\section*{When electrons leave: the closed-volume assumption in the Monte Carlo series}

Ensemble Monte Carlo samples the Neumann series of the Boltzmann equation term by term. The probability of $n$ scatterings is a Poisson weight if no electron leaves the volume. This page finds the step that needs this assumption and derives the first correction for a diode with absorbing contacts.

\subsection*{The series and its trajectories}

Let $f(x,\mathbf k,t)$ be the electron distribution, with $\int f\,dx\,d\mathbf k=1$ at $t=0$. Mechanism $i$ takes an electron from $\mathbf k'$ to $\mathbf k$ with rate density $S_i(\mathbf k',\mathbf k)$, and $\Gamma_i(\mathbf k')=\int S_i\,d\mathbf k$. The rates and the force are given and do not depend on $f$ or on time, so the equation is linear. Their sum is bounded by a constant $\Gamma_0$. Self-scattering, which leaves $\mathbf k$ unchanged, has the rate $\Gamma_0-\sum_i\Gamma_i$ and is counted as one more mechanism. The total rate is then $\Gamma_0$ for every $\mathbf k$.

Let $U_\tau$ carry a distribution along collision-free orbits for a time $\tau$, and define
\begin{equation}
(Kg)(\mathbf k)=\int g(\mathbf k')\sum_i
\frac{\Gamma_i(\mathbf k')}{\Gamma_0}\,
\frac{S_i(\mathbf k',\mathbf k)}{\Gamma_i(\mathbf k')}\,d\mathbf k' ,
\end{equation}
where mechanisms with $\Gamma_i(\mathbf k')=0$ are omitted. The integral form of the Boltzmann equation is
\begin{equation}
f(t)=e^{-\Gamma_0t}U_tf(0)+\int_0^t e^{-\Gamma_0(t-s)}\,U_{t-s}\,\Gamma_0K f(s)\,ds .
\end{equation}
Inserting the equation into itself repeatedly gives $f=\sum_n f_n$ with
\begin{equation}
f_n(t)=\Gamma_0^n e^{-\Gamma_0t}\!\!\int\limits_{0<t_1<\dots<t_n<t}\!\!
U_{t-t_n}K\cdots K\,U_{t_1}f(0)\;dt_1\cdots dt_n .
\end{equation}
Read from right to left, this is the simulation. Each completed flight has the duration density $\Gamma_0e^{-\Gamma_0\tau}$, the mechanism is chosen with probability $\Gamma_i/\Gamma_0$, and the final state is drawn from $S_i/\Gamma_i$. The last flight survives to $t$ with probability $e^{-\Gamma_0(t-t_n)}$. Thus $f_n$ is the density of electrons that have scattered exactly $n$ times, self-scatterings included.

\subsection*{Where the assumption enters}

Integrate $f_n$ over $x$ and $\mathbf k$. The operator $K$ preserves the integral, because its probabilities sum to one. If $U_\tau$ preserves it too, what remains is the volume $t^n/n!$ of the time-ordered region, and
\begin{equation}
\int f_n\,dx\,d\mathbf k=P_n,\qquad P_n=\frac{(\Gamma_0t)^n}{n!}\,e^{-\Gamma_0t}.
\end{equation}
Liouville's theorem gives the property of $U_\tau$ if every orbit stays inside the volume. That is the assumption.

An absorbing contact breaks it. The flight operator now sets to zero the part of the distribution whose orbit has crossed a contact. To count the loss, continue each path past the contact as if nothing had happened. Let $q_n$ be the probability that a path with $n$ scatterings has touched a contact by time $t$. Then
\begin{equation}
\int f_n\,dx\,d\mathbf k=P_n\,(1-q_n),\qquad
\int f\,dx\,d\mathbf k=1-q,\qquad q=\sum_n P_nq_n .
\end{equation}

\subsection*{The first correction}

Take a model silicon n$^+$nn$^+$ diode with contacts on the outer faces. Each n$^+$ layer has thickness $L_+$, and the n layer has thickness $L$. The donor density in the n layer is $\eta$ times that in the n$^+$ layers. The premises are:
\begin{itemize}
\item At $t=0$ the electron density follows the donor density and the velocities are Maxwellian, with one parabolic mass $m$.
\item The force on the electrons is zero up to time $t$, and the contacts inject nothing.
\item Each scattering draws a fresh velocity from the same Maxwellian, at the rate $\Gamma_0$.
\end{itemize}

A path reaches at most a distance $M_r$ to the right and $M_l$ to the left of its start. It is lost if it starts within $M_r$ of the right contact or within $M_l$ of the left one. As long as the excursions are shorter than $L_+$, these starting points lie in the n$^+$ layers. With the range $R=M_r+M_l$, the lost fraction is
\begin{equation}
q_n=\frac{\langle R\rangle_n}{\ell},\qquad \ell=2L_++\eta L .
\end{equation}
The length $\ell$ is the number of electrons per area divided by the density at the contacts.

\textbf{No scattering.} Here $R=|v_x|t$, so
\begin{equation}
q_0=\frac{ct}{\ell},\qquad c=\langle|v_x|\rangle=\sqrt{\frac{2k_BT}{\pi m}} .
\end{equation}

\textbf{One scattering.} Given that there is one event, its time $ut$ is uniformly distributed, $0<u<1$. The two flights have displacements $a$ and $b$. Checking equal and opposite signs separately gives
\begin{equation}
R=\tfrac12\left(|a|+|b|+|a+b|\right).
\end{equation}
The first two terms have the mean sum $ct$. The sum $a+b$ is Gaussian, with $\langle|a+b|\rangle=ct\sqrt{u^2+(1-u)^2}$. Averaging over $u$ gives
\begin{equation}
q_1=r_1\,\frac{ct}{\ell},\qquad
r_1=\frac12\left[1+\frac12+\frac{\operatorname{arsinh}1}{2\sqrt2}\right]=0.906 .
\end{equation}

\textbf{More scatterings.} The range cannot exceed the path length, whose mean is $ct$. Hence $0\le q_n\le ct/\ell$ for every $n$. The terms with $n\ge2$ carry weights of order $(\Gamma_0t)^2$, so
\begin{equation}
q=\frac{ct}{\ell}\left[1-(1-r_1)\,\Gamma_0t+O\!\left((\Gamma_0t)^2\right)\right].
\end{equation}
The first correction is therefore $ct/\ell$, the loss by free flight. Scattering reduces it at the next order because some electrons turn back. Without expanding in $\Gamma_0t$, the same bounds give
\begin{equation}
\frac{ct}{\ell}\,(P_0+r_1P_1)\;\le\; q\;\le\;\frac{ct}{\ell}\,\bigl[1-(1-r_1)P_1\bigr].
\end{equation}

The bounds on $q$ and its expansion to first order in $\Gamma_0t$ are plotted relative to the free-flight loss $ct/\ell$, so that the dimensions of the diode cancel. All three curves start at 1 with the same slope, and the bounds then separate, mainly because the lower one falls. At $\Gamma_0t=1$ they allow between 0.70 and 0.97 of the free-flight loss.

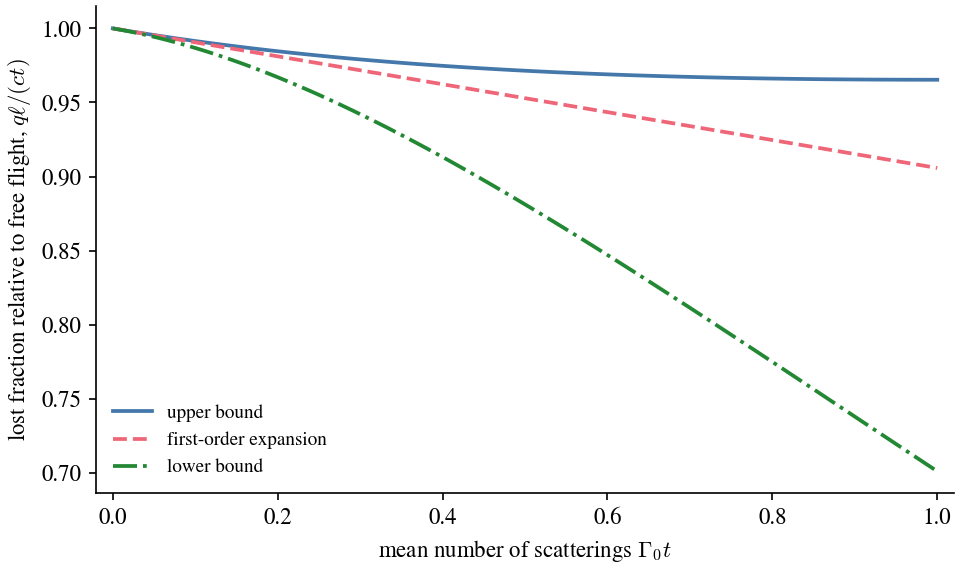

\subsection*{Size in the diode}

Let $L_+=50$ nm, $L=100$ nm, $\eta=0.01$, $T=300$ K and $t=0.05$ ps. The mass is assumed to be 0.3 free-electron masses, and the total rate is assumed to be $\Gamma_0=10$ ps$^{-1}$. Then $\Gamma_0t=0.500$, $ct=4.91$ nm and $\ell=101$ nm.

\begin{center}
\begin{tabular}{cccc}
$n$ & $P_n$ & $q_n$ & $P_n(1-q_n)$\\
\hline
0 & 0.6065 & 0.0486 & 0.5770\\
1 & 0.3033 & 0.0440 & 0.2899
\end{tabular}
\end{center}

Summed over all $n$, the lost fraction $q$ lies between 4.29 and 4.72 percent. These are results for the model, since they rest on the assumed mass and rate.

The formula for $q_n$ required excursions shorter than $L_+$. A longer one needs at least one flight with $|v_x|>L_+/t$. The mean number of flights is $1+\Gamma_0t$, so the probability of such a path is at most $(1+\Gamma_0t)\operatorname{erfc}\!\left(L_+\sqrt{m/(2k_BT)}/t\right)$. This is below $10^{-12}$ here, and the error that the formula makes for these paths has been neglected.

The n layer enters through $\eta L$ alone. Doubling $L$ adds 1.00 nm to $\ell$, whereas doubling $L_+$ adds 100 nm.

\subsection*{What to divide by}

The terms $f_n$ remain densities of simulated electrons, now of those still inside. Start $N_0$ electrons and add up a quantity $A(x,\mathbf k)$ over the survivors at time $t$. The expected sum is
\begin{equation}
\Bigl\langle\sum_{\text{survivors}}A\Bigr\rangle=N_0\int A\,f\,dx\,d\mathbf k .
\end{equation}
Dividing by $N_0$ therefore still gives $\int Af$. Dividing by the number of survivors gives, for large $N_0$, the mean per remaining electron, $\int Af/(1-q)$. In this diode the two differ by a factor between 1.045 and 1.050. Use $N_0$ for densities and other totals, and the number of survivors for averages per electron still in the device.